# The exponent in two-threshold extrapolation: Li⁺ pair energy

## 1. Result and conventions

- Pair energy $E(\tau)$: natural orbitals with occupation $n_k\ge\tau$ are kept, the others are discarded. $E_0$ is the limit $\tau\to0$.
- Two thresholds, $\tau$ (tight) and $g\tau$ (loose), with $g>1$.
- Premise: one power law covers both thresholds,

$$E(\tau)=E_0+A\,\tau^{\alpha},\qquad \alpha>0 .$$

Subtract the two energies:

$$E_\text{loose}-E_\text{tight}=A\tau^\alpha\,(g^\alpha-1).$$

Solve for $A\tau^\alpha$ and insert it in $E_0=E_\text{loose}-A g^\alpha\tau^\alpha$:

$$E_0=E_\text{loose}+F_\alpha\,(E_\text{tight}-E_\text{loose}),\qquad F_\alpha=\frac{1}{1-g^{-\alpha}} .$$

For $\alpha=1/2$ and $g=10$, $F_\alpha=$ 1.46. The step from the tight energy to the limit has the size

$$U=(F_\alpha-1)\,|E_\text{tight}-E_\text{loose}| ,$$

which serves as the uncertainty estimate.

**Assumption under study:** $\alpha=1/2$. The single power law is kept; its exponent is questioned.

## 2. Where the exponent enters

- The subtraction removes $E_0$ for any $\alpha$.
- The amplitude $A$ cancels for any $\alpha$.
- The exponent survives in $g^{-\alpha}$, the ratio of the tight to the loose truncation error. Two energies fix two unknowns, $E_0$ and $A$. They carry no information on $\alpha$, which has to be supplied.

## 3. Correction for a different exponent

Let the energies follow $E_0+A\tau^{\alpha'}$, while the extrapolation uses $F_\alpha$. Call its outcome $E_X$. Then

$$E_X-E_0=A\tau^{\alpha'}\left[g^{\alpha'}-F_\alpha\,(g^{\alpha'}-1)\right].$$

Since $g^{\alpha'}=F_{\alpha'}(g^{\alpha'}-1)$,

$$\boxed{E_X-E_0=(F_{\alpha'}-F_\alpha)\,(E_\text{loose}-E_\text{tight})}$$

For the expansion in $\delta=\alpha'-\alpha$, use $g^{-\alpha}F_\alpha=F_\alpha-1$:

$$\frac{dF_\alpha}{d\alpha}=-F_\alpha(F_\alpha-1)\ln g,\qquad
\frac{d^2F_\alpha}{d\alpha^2}=F_\alpha(F_\alpha-1)(2F_\alpha-1)\ln^2 g .$$

The first correction is therefore

$$E_X-E_0\approx-\delta\,F_\alpha(F_\alpha-1)\ln g\;(E_\text{loose}-E_\text{tight}).$$

Sign: for $A>0$ the loose energy is the higher one. If $\alpha'<\alpha$, then $\delta<0$ and $E_X$ lies above $E_0$. The extrapolation stops short.

## 4. The exponent for Li⁺

Atomic units: energies in hartree, lengths in bohr.

### Model pair function

Both electrons occupy

$$\varphi(r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r}.$$

The energy of this product state is $\zeta^2-2Z\zeta+\tfrac58\zeta$. Its minimum is at $\zeta=Z-\tfrac5{16}$, which is 2.6875 for $Z=3$.

The singlet cusp condition demands slope $1/2$ in $r_{12}$ at coalescence. A correlation factor with that slope is

$$f(r_{12})=\frac{1-e^{-\gamma r_{12}}}{2\gamma},\qquad \gamma>0 .$$

With $Q=1-|\varphi\rangle\langle\varphi|$ the correlation part of the pair function is

$$u=Q_1Q_2\,f(r_{12})\,\varphi(r_1)\varphi(r_2)=\sum_k t_k\,\chi_k(\mathbf r_1)\chi_k(\mathbf r_2),$$

with real natural orbitals $\chi_k$. The function $\varphi\varphi$ has norm 1 and $u$ is added to it (intermediate normalisation). Occupations are summed over spin and taken in this normalisation: $n_k=2t_k^2$.

The projected pair energy, with amplitudes held fixed on truncation, is

$$E(\tau)=\sum_{n_k\ge\tau}t_kK_k,\qquad
K_k=\iint\frac{\varphi(r_1)\chi_k(\mathbf r_1)\,\varphi(r_2)\chi_k(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

### Phase-space form

The constant $1/(2\gamma)$ in $f$ drops out because $Q\varphi=0$. What remains is the kernel $-\varphi\,e^{-\gamma r_{12}}\varphi/(2\gamma)$ between two projectors. The Fourier transform of $e^{-\gamma r}$ is $8\pi\gamma/(p^2+\gamma^2)^2$, so

$$t(\mathbf r,\mathbf p)=-\frac{4\pi\varphi^2}{(p^2+\gamma^2)^2}\;\longrightarrow\;-\frac{4\pi\varphi^2}{p^4},
\qquad K(\mathbf r,\mathbf p)=\frac{4\pi\varphi^2}{p^2}.$$

- The arrow is the limit of large $p$. The parameter $\gamma$ is gone: of the correlation factor, only the cusp slope enters the leading amplitude.
- Both Fourier transforms are positive. Hence $t_k<0$ and $K_k>0$, and every discarded orbital raises the energy.
- $Q$ removes one orbital and leaves the leading term unchanged.

Premise for the sum over orbitals: the leading order of Weyl's law. Each volume $(2\pi)^3$ of phase space holds one orbital, and products of operators become products of the functions above.

### Discarded energy

An orbital is discarded if $2t^2<\tau$, that is, for $p>P(r)$ with

$$P^4=4\pi\varphi^2\sqrt{2/\tau}.$$

The discarded energy, with its sign reversed, is

$$E(\tau)-E_0=\int d^3r\int_{p>P}\frac{d^3p}{(2\pi)^3}\,\frac{16\pi^2\varphi^4}{p^6}
=\frac83\int\frac{\varphi^4}{P^3}\,d^3r .$$

Insert $P^{-3}=(4\pi\varphi^2)^{-3/4}(\tau/2)^{3/8}$:

$$E(\tau)-E_0=\frac83\,(4\pi)^{-3/4}\left(\frac{\tau}{2}\right)^{3/8}\int\varphi^{5/2}\,d^3r .$$

The remaining integral is $\tfrac{64}{125}\,\pi^{-1/4}\zeta^{3/4}$. Result:

$$\boxed{E(\tau)-E_0=A\,\tau^{3/8},\qquad A=\frac{2^{57/8}\,\zeta^{3/4}}{375\,\pi}}$$

For Li⁺, $A=$ 0.249 hartree. The exponent is $\alpha'=3/8$, not $1/2$, so $\delta=-1/8$.

### Why not one half

Number the orbitals by falling occupation. The number kept is the phase-space volume inside $P$:

$$N(\tau)=\int\frac{P^3}{6\pi^2}\,d^3r=\frac{2^{13/2}}{81\pi}\,\zeta^{-3/4}\left(\frac2\tau\right)^{3/8}.$$

Thus $k\propto p^3$, and

- $|t_k|\propto k^{-4/3}$ and $n_k\propto k^{-8/3}$,
- $K_k\propto k^{-2/3}$ on average over the orbitals near the threshold,
- $|t_kK_k|\propto k^{-2}$, so the discarded sum falls as $1/N$.

With $K_k\propto k^{-c}$ instead, the discarded sum would fall as $N^{-(c+1/3)}$, which gives $\alpha'=(1+3c)/8$. The value $1/2$ requires $c=1$. The Coulomb factor $1/p^2$ gives $c=2/3$.

The product of $N(\tau)$ and $E(\tau)-E_0$ is free of $\zeta$ and $\tau$:

$$N(\tau)\,[E(\tau)-E_0]=\frac{2^{14}}{30375\,\pi^2}\ \text{hartree}.$$

## 5. Size of the correction in Li⁺

Thresholds: tight 10⁻⁷, loose 1 × 10⁻⁶. A third, tighter one is listed for Section 7. All entries follow from the leading phase-space formulas.

| Threshold | Orbitals kept, $N$ | $E(\tau)-E_0$ (millihartree) |
|---|---|---|
| 1 × 10⁻⁶ | 39.1 | 1.40 |
| 10⁻⁷ | 92.7 | 0.590 |
| 1 × 10⁻⁸ | 220 | 0.249 |

The factor for $\alpha'=3/8$ is $F_{\alpha'}=$ 1.73, against $F_\alpha=$ 1.46 for $\alpha=1/2$. With the first two rows:

| Quantity | Value (millihartree) |
|---|---|
| $E_\text{loose}-E_\text{tight}$ | 0.809 |
| $E_X-E_0$, first order in $\delta$ | 0.157 |
| $E_X-E_0$, through second order | 0.201 |
| $E_X-E_0$, full difference $F_{\alpha'}-F_\alpha$ | 0.216 |
| Uncertainty estimate $U$ | 0.374 |

Reading:

- The extrapolation with $\alpha=1/2$ leaves 36.6 percent of the truncation error of the tight calculation.
- The first-order term supplies 73.0 percent of the full correction. The second-order term has the same sign.
- The error is smaller than $U$.
- If $F$ is rounded to $3/2$, the error becomes 0.185 millihartree. That factor belongs to $\alpha=\log_{10}3=$ 0.477, a little closer to $3/8$.

The ratio $(E_X-E_0)/U$ contains neither $A$ nor $\zeta$. A different nuclear charge changes the energies in the table through $\zeta^{3/4}$, not this ratio. Dropping the factor 2 in $n_k=2t_k^2$ changes $A$, not the exponent.

## 6. When the uncertainty estimate covers the error

Divide the boxed error of Section 3 by $U$. For $\alpha'<\alpha$ the estimate covers the error if

$$F_{\alpha'}-F_\alpha\le F_\alpha-1
\quad\Longleftrightarrow\quad
g^{\alpha'}\ge\frac{1+g^{\alpha}}2 .$$

The smallest exponent covered is

$$\alpha'_\text{min}=\frac{\ln\left[(1+g^\alpha)/2\right]}{\ln g}.$$

For $\alpha=1/2$ and $g=10$ this is 0.318, which lies below $3/8$. For $\alpha'>\alpha$ the error is covered too, because $F_{\alpha'}>1$ gives $F_\alpha-F_{\alpha'}<F_\alpha-1$.

The full error is compared with its first- and second-order expansions in $\delta$, all divided by $U$, as the true exponent $\alpha'$ varies at fixed $\alpha=1/2$ and $g=$ 10. The full error reaches $U$ at $\alpha'=$ 0.318, where the first-order term gives only 0.612 of $U$. At $\alpha'=3/8$ the full error is still below $U$, and the second-order curve lies much closer to it than the first-order line.

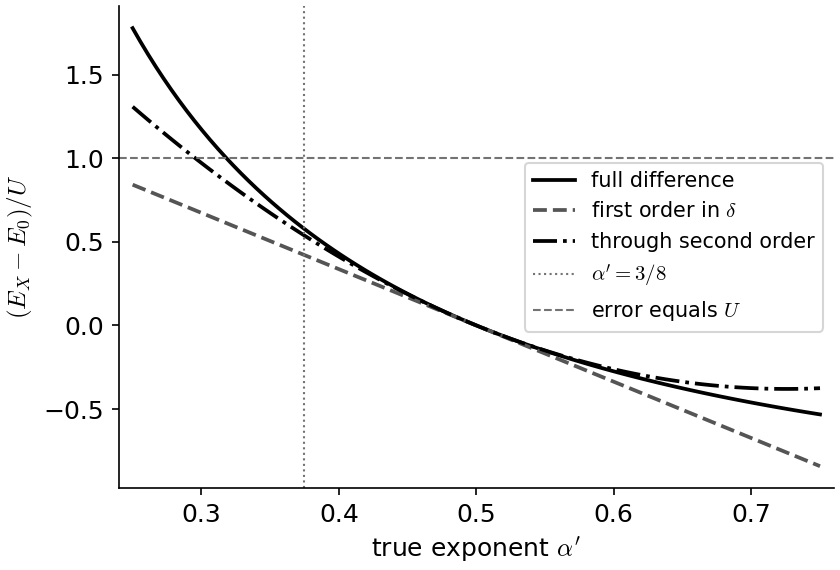

Now fix $\alpha'=3/8$, $\alpha=1/2$ and ask for the largest $g$. Put $y=g^{1/8}$. The condition $2y^3\ge1+y^4$ factorises:

$$(y-1)(y^3-y^2-y-1)\le0 .$$

The cubic has one positive root, $y=$ 1.839, so the estimate covers the error for $1<g\le$ 131.

| $g$ | $F_{1/2}$ | $F_{3/8}$ | $(E_X-E_0)/U$ |
|---|---|---|---|
| 4 | 2 | 2.47 | 0.467 |
| 10 | 1.46 | 1.73 | 0.577 |
| 100 | 1.11 | 1.22 | 0.947 |

A wider spacing of thresholds uses up the margin: the ratio of the error to $U$ rises with $g$, as the table shows.

## 7. Removing the assumption

Two ways follow from the derivation.

**Use the derived exponent.** With $\alpha=3/8$ the boxed error of Section 3 vanishes under the premises of Section 4.

**Let a third threshold fix the exponent.** Take $g\tau$, $\tau$ and $\tau/g$ with energies $E_1,E_2,E_3$. One power law gives

$$R=\frac{E_1-E_2}{E_2-E_3}=g^{\alpha'},\qquad \alpha'=\frac{\ln R}{\ln g}.$$

Then $F_{\alpha'}=R/(R-1)$, and

$$E_0=E_2+\frac{R}{R-1}\,(E_3-E_2).$$

The exponent is no longer an input. For the three Li⁺ thresholds above, $R=$ 2.37 and $\alpha'=$ 0.375; an exponent of $1/2$ would require $R=$ 3.16.

## 8. Summary

- $\alpha$ enters through the error ratio $g^{-\alpha}$, and two energies cannot determine it.
- A wrong exponent gives the error $(F_{\alpha'}-F_\alpha)(E_\text{loose}-E_\text{tight})$, to first order $-\delta F_\alpha(F_\alpha-1)\ln g$ times the energy difference.
- For the Li⁺ model the electron cusp and Weyl's law give $\alpha'=3/8$. With $\alpha=1/2$ and the two thresholds of Section 5, the extrapolated pair energy is too high by 0.216 millihartree, within the estimate $U$ of 0.374 millihartree.